# Temperature-accelerated dynamics: extrapolated event times and the stopping time

## 1. Premises and conventions

A system sits in one basin of its potential energy surface. It leaves by pathways $i=1,\dots,N$. The escape sequence is wanted at $T_l$; the trajectory is run at $T_h>T_l$. Write

$$\beta_l=\frac1{k_BT_l},\qquad \beta_h=\frac1{k_BT_h},\qquad \Delta\beta=\beta_l-\beta_h>0,\qquad \theta=\frac{T_l}{T_h}=\frac{\beta_h}{\beta_l}<1 .$$

**P1 (harmonic transition state theory).** Pathway $i$ has the rate $k_i(\beta)=\nu_i e^{-\beta E_i}$, with $E_i>0$ and with $E_i$, $\nu_i$ independent of temperature.

**P2 (independent clocks).** The high-temperature trajectory is put back into the basin after each escape, and time spent outside is not counted. In basin time, the escapes through the pathways are independent Poisson processes with rates $k_i(\beta_h)$.

**P3 (known barriers).** When a pathway is first observed, its barrier $E_i$ is determined from its saddle point.

**P4 (prefactor bound).** $\nu_i\ge\nu_{\min}>0$ for every pathway, observed or not.

**P5 (deadline).** An external event, such as the arrival of the next deposited atom, may be scheduled at a prescribed low-temperature time $t_{\rm dep}$. Without one, set $t_{\rm dep}=\infty$.

A tolerance $\delta$ with $0<\delta<1$ is chosen. Define

$$L=\ln\frac1\delta,\qquad \nu^*=\frac{\nu_{\min}}{L}.$$

## 2. Mapping one event time

Let $t_{h,i}$ be the first time at which pathway $i$ is observed at $T_h$. By P2,

$$P(t_{h,i}>t)=e^{-k_i(\beta_h)t}.$$

Define the mapped time by equating the dimensionless products of rate and time:

$$k_i(\beta_l)\,t_{l,i}=k_i(\beta_h)\,t_{h,i}.$$

The prefactor cancels in the ratio of the rates, so

$$\boxed{t_{l,i}=t_{h,i}\,e^{E_i\Delta\beta}}$$

The mapped time has the low-temperature distribution:

$$P(t_{l,i}>t)=P\!\left(t_{h,i}>t\,e^{-E_i\Delta\beta}\right)=\exp\!\left[-\nu_ie^{-\beta_hE_i}e^{-E_i\Delta\beta}\,t\right]=e^{-k_i(\beta_l)t}.$$

A repeat of pathway $i$ has the same $E_i$ and a later $t_h$. It therefore maps to a later time and can be ignored.

## 3. The earliest mapped event is the low-temperature event

The $t_{l,i}$ are independent, because the $t_{h,i}$ are. With $K=\sum_jk_j(\beta_l)$, the probability that pathway $i$ is first and occurs after $t$ is

$$\int_t^\infty k_i(\beta_l)e^{-k_i(\beta_l)x}\prod_{j\ne i}e^{-k_j(\beta_l)x}\,dx=\frac{k_i(\beta_l)}{K}\,e^{-Kt}.$$

This is the escape law of the system at $T_l$: an exponential waiting time with total rate $K$, and pathway $i$ chosen with probability $k_i/K$. Taking the smallest $t_{l,i}$ thus samples both the pathway and the time correctly. If the smallest $t_{l,i}$ exceeds $t_{\rm dep}$, the external event comes first.

The order can change under the mapping. If $t_{h,1}<t_{h,2}$, then $t_{l,2}<t_{l,1}$ holds when

$$E_1-E_2>\frac{1}{\Delta\beta}\ln\frac{t_{h,2}}{t_{h,1}} .$$

The first event seen at $T_h$ therefore cannot simply be accepted. A stopping rule is needed.

## 4. Which unseen pathways can still matter

At high-temperature time $t$, let $s$ be the smaller of $t_{\rm dep}$ and the shortest mapped time so far. This is the current candidate $t_{l,\rm short}$.

A pathway not yet seen has $t_{h}>t$. It can displace the candidate if $t_he^{E\Delta\beta}<s$. Both inequalities together require $te^{E\Delta\beta}<s$, or

$$E<E_c(t)=\frac{1}{\Delta\beta}\ln\frac st .$$

Unseen pathways with $E\ge E_c(t)$ are harmless, whatever their prefactor. For $E<E_c(t)$, P4 gives

$$k(\beta_h)=\nu e^{-\beta_hE}>\nu_{\min}e^{-\beta_hE_c(t)} .$$

The probability that such a pathway stays unseen up to $t$ is therefore less than

$$\exp\!\left[-\nu_{\min}\,t\,e^{-\beta_hE_c(t)}\right].$$

## 5. The stopping time

Require this bound to be at most $\delta$. Taking logarithms and dividing by $L$,

$$\nu^*t\,e^{-\beta_hE_c(t)}\ge1 .$$

Insert $E_c(t)$:

$$\nu^*\,t\left(\frac ts\right)^{\beta_h/\Delta\beta}\ge1 .$$

The left side increases with $t$, so the condition holds from a definite time onward. Since $1+\beta_h/\Delta\beta=\beta_l/\Delta\beta$, equality means

$$t^{\beta_l/\Delta\beta}=\frac{s^{\beta_h/\Delta\beta}}{\nu^*} .$$

Raise both sides to the power $\Delta\beta/\beta_l=1-\theta$, and use $(\beta_h/\Delta\beta)(\Delta\beta/\beta_l)=\theta$:

$$t=s^{\theta}\,(\nu^*)^{\theta-1}.$$

Hence

$$\boxed{t_{\rm stop}(s)=\frac1{\nu^*}\left(\nu^*s\right)^{T_l/T_h},\qquad \nu^*=\frac{\nu_{\min}}{\ln(1/\delta)}}$$

The further premise $\nu^*s>1$ makes $t_{\rm stop}<s$. If $\nu^*s\le1$, the run can stop at $t=s$, where $E_c=0$ and P1 leaves no pathway that could displace the candidate.

The critical barrier at the stopping time follows from $s/t_{\rm stop}=(\nu^*s)^{1-\theta}$:

$$E_c\equiv E_c(t_{\rm stop})=\frac{(1-\theta)\ln(\nu^*s)}{\Delta\beta}=k_BT_l\ln(\nu^*s).$$

Equivalently,

$$e^{\beta_lE_c}=\nu^*s,\qquad e^{\beta_hE_c}=\nu^*t_{\rm stop}.$$

In the plane of $\ln(1/t)$ against $\beta$, these two relations describe a straight line of slope $-E_c$. It starts at $\ln\nu^*$ for $\beta=0$ and passes through $\ln(1/t_{\rm stop})$ at $\beta_h$ and $\ln(1/s)$ at $\beta_l$.

## 6. The running rule and the boost

The candidate $s$ can fall when a new pathway is observed. The rule is: after each new event, update $s$ and $t_{\rm stop}(s)$; stop at the first $t\ge t_{\rm stop}(s)$.

Let $\tau$ be the time at which the run stops. There are two cases.

- **Stop between events.** Here $s$ is constant, so the condition is first met at equality: $\tau=t_{\rm stop}(s)$.
- **Stop at an event.** The event has lowered $s$ and brought $t_{\rm stop}(s)$ down to or below the current time. This event is the accepted one, and $\tau=t_{h,w}\ge t_{\rm stop}(s)$, where $w$ labels it.

The boost is the low-temperature time advanced per unit of high-temperature basin time. In the first case it is

$$\boxed{B=\frac{s}{t_{\rm stop}}=(\nu^*s)^{1-T_l/T_h}=e^{E_c\Delta\beta}}$$

In the second case it is $s/t_{h,w}=e^{E_w\Delta\beta}\le B$.

At fixed $s$, the formula for $t_{\rm stop}$ gives

$$\frac{\partial\ln t_{\rm stop}}{\partial\ln\nu^*}=-(1-\theta),$$

so a tenfold smaller $\nu_{\min}$ lengthens $t_{\rm stop}$ by the factor $10^{\,1-\theta}$.

## 7. What the tolerance guarantees

The candidate and the stopping time are random, so the role of $\delta$ needs a separate argument. Let $A_i$ be the error "pathway $i$ is unseen when the run stops, but its mapped time is less than the accepted $s$".

Consider the same run with pathway $i$ deleted. Its stopping time $\tau$ and accepted time $s$ depend on the other clocks and on $t_{\rm dep}$, and are thus independent of $t_{h,i}$. If pathway $i$ is unseen when the full run stops, both runs have the same $\tau$ and $s$. If the deleted run never stops, $A_i$ cannot occur.

Condition on $\tau$ and $s$. For $E_i\ge E_c(\tau)$ the error is impossible. Otherwise $t_{h,i}$ must lie between $\tau$ and $se^{-E_i\Delta\beta}$, so

$$P(A_i\mid\tau,s)=e^{-k_i(\beta_h)\tau}-e^{-k_i(\beta_l)s}<\delta .$$

The second exponent uses $k_i(\beta_h)e^{-E_i\Delta\beta}=k_i(\beta_l)$. Averaging over $\tau$ and $s$ preserves the bound. Thus $1-\delta$ is a confidence **per pathway**. For all $N$ pathways together, the union bound gives an error probability of at most $N\delta$. Replacing $\delta$ by $\delta/N$ in $\nu^*$ makes the total at most $\delta$.

The subtraction sharpens the bound. Put $a=\nu_i/\nu_{\min}\ge1$, $r=T_h/T_l$ and $u=e^{\beta_h(E_c-E_i)}$, with $E_c$ taken at $t_{\rm stop}(s)$. The two relations at the end of Section 5 give

$$k_i(\beta_h)t_{\rm stop}=aLu,\qquad k_i(\beta_l)s=aLu^r .$$

Because $\tau\ge t_{\rm stop}$, and because an error needs $u>1$,

$$P(A_i\mid\tau,s)\le p(a,u)=e^{-aLu}-e^{-aLu^r}.$$

Take $\delta\le1/e$, so that $L\ge1$. Then $p$ does not increase with $a$. Indeed, $\partial p/\partial a\le0$ is equivalent to

$$u^{r-1}\le\exp\!\left[aLu\,(u^{r-1}-1)\right],$$

and this follows from $e^x\ge1+x$ and $aLu\ge1$. The worst case is therefore $a=1$:

$$p(1,u)=\delta^{u}-\delta^{u^r}.$$

Setting its derivative with respect to $u$ to zero gives

$$L(u^r-u)=\ln r+(r-1)\ln u .$$

The left side minus the right side is convex in $u$, is negative at $u=1$ and grows without bound. There is thus one root $u_m>1$. Since $p$ vanishes at $u=1$ and as $u\to\infty$ and is positive between, $u_m$ gives its maximum.

## 8. Illustration: a model of Cu deposition on Ag(100)

Take $T_l=$ 200 K, $T_h=$ 500 K and $\delta=$ 0.05. The surface model has 100 sites and an assumed flux of 1 atom per site per second, with arrivals at regular intervals. The basin is entered just after an arrival, so

$$t_{\rm dep}=\frac{1}{\text{flux}\times\text{sites}},$$

which is 10 ms. The assumed prefactor bound is $\nu_{\min}=$ 10¹² s⁻¹. Hence $\nu^*=$ 3.34 × 10¹¹ s⁻¹.

Before any event, $s=t_{\rm dep}$ and $t_{\rm stop}=$ 19.3 ns. Since later events can only lower $s$, this is the longest the run can last.

Three pathways A, B and C of the Cu adlayer are observed. Their barriers and first high-temperature times are assumed model data. The last two columns hold after the event in that row.

| Pathway | $t_h$ (ns) | $E$ (eV) | $t_l$ (ms) | $s$ (ms) | $t_{\rm stop}$ (ns) |
|---|---|---|---|---|---|
| A | 0.3 | 0.40 | 0.335 | 0.335 | 4.96 |
| B | 0.6 | 0.36 | 0.166 | 0.166 | 3.75 |
| C | 2.0 | 0.45 | 12.7 | 0.166 | 3.75 |

B is seen after A but maps to an earlier time, and replaces it. C is seen before the stopping time but maps to a later time than B, and leaves $s$ unchanged. No further new pathway appears in this model run before $t_{\rm stop}$.

Inverse temperature $\beta$ is the horizontal axis of the plot, in which each observed event is carried from $1/t_h$ at $\beta_h$ to $1/t_l$ at $\beta_l$ along a line of slope $-E_i$ in $\ln(1/t)$; the stopping line of Section 5 is drawn for the final $s$, with $T_l=$ 200 K, $T_h=$ 500 K, $\delta=$ 0.05 and $\nu_{\min}=$ 10¹² s⁻¹ held fixed. The lines of A and B cross between $\beta_h$ and $\beta_l$, so B, seen later, maps to the earlier time. The stopping line meets that of B at $\beta_l$, while C lies above it at $\beta_h$ and below it at $\beta_l$: C is seen before the stop but cannot displace B.

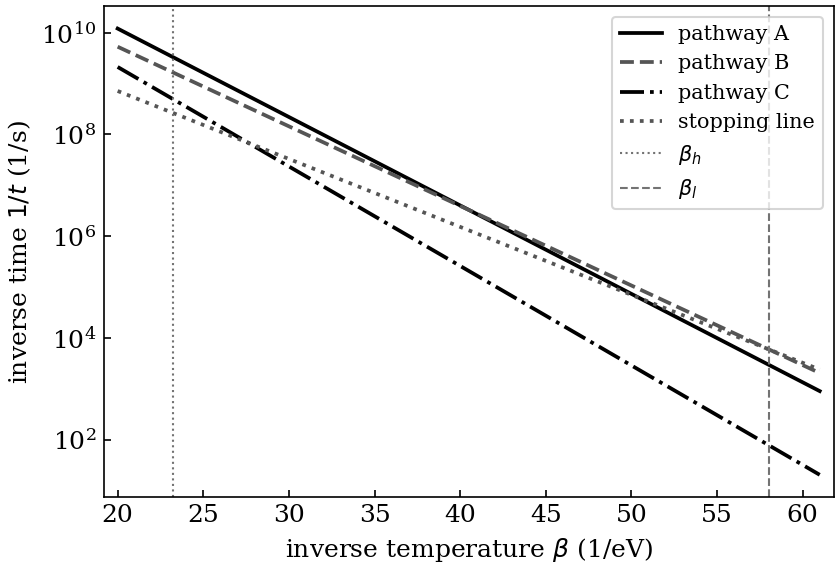

The run stops at 3.75 ns. Pathway B is accepted, and the low-temperature clock advances by 0.166 ms, before the next arrival. The critical barrier is

$$E_c=k_BT_l\ln(\nu^*s),$$

or 0.307 eV. The boost $B=s/t_{\rm stop}$ is 4.43 × 10⁴.

For these temperatures and this $\delta$, the root of the last equation in Section 7 is $u_m=$ 1.21. The error probability per pathway is then at most 0.0186, below the chosen $\delta$. A tenfold smaller $\nu_{\min}$ would lengthen $t_{\rm stop}$, at the same $s$, by the factor 3.98.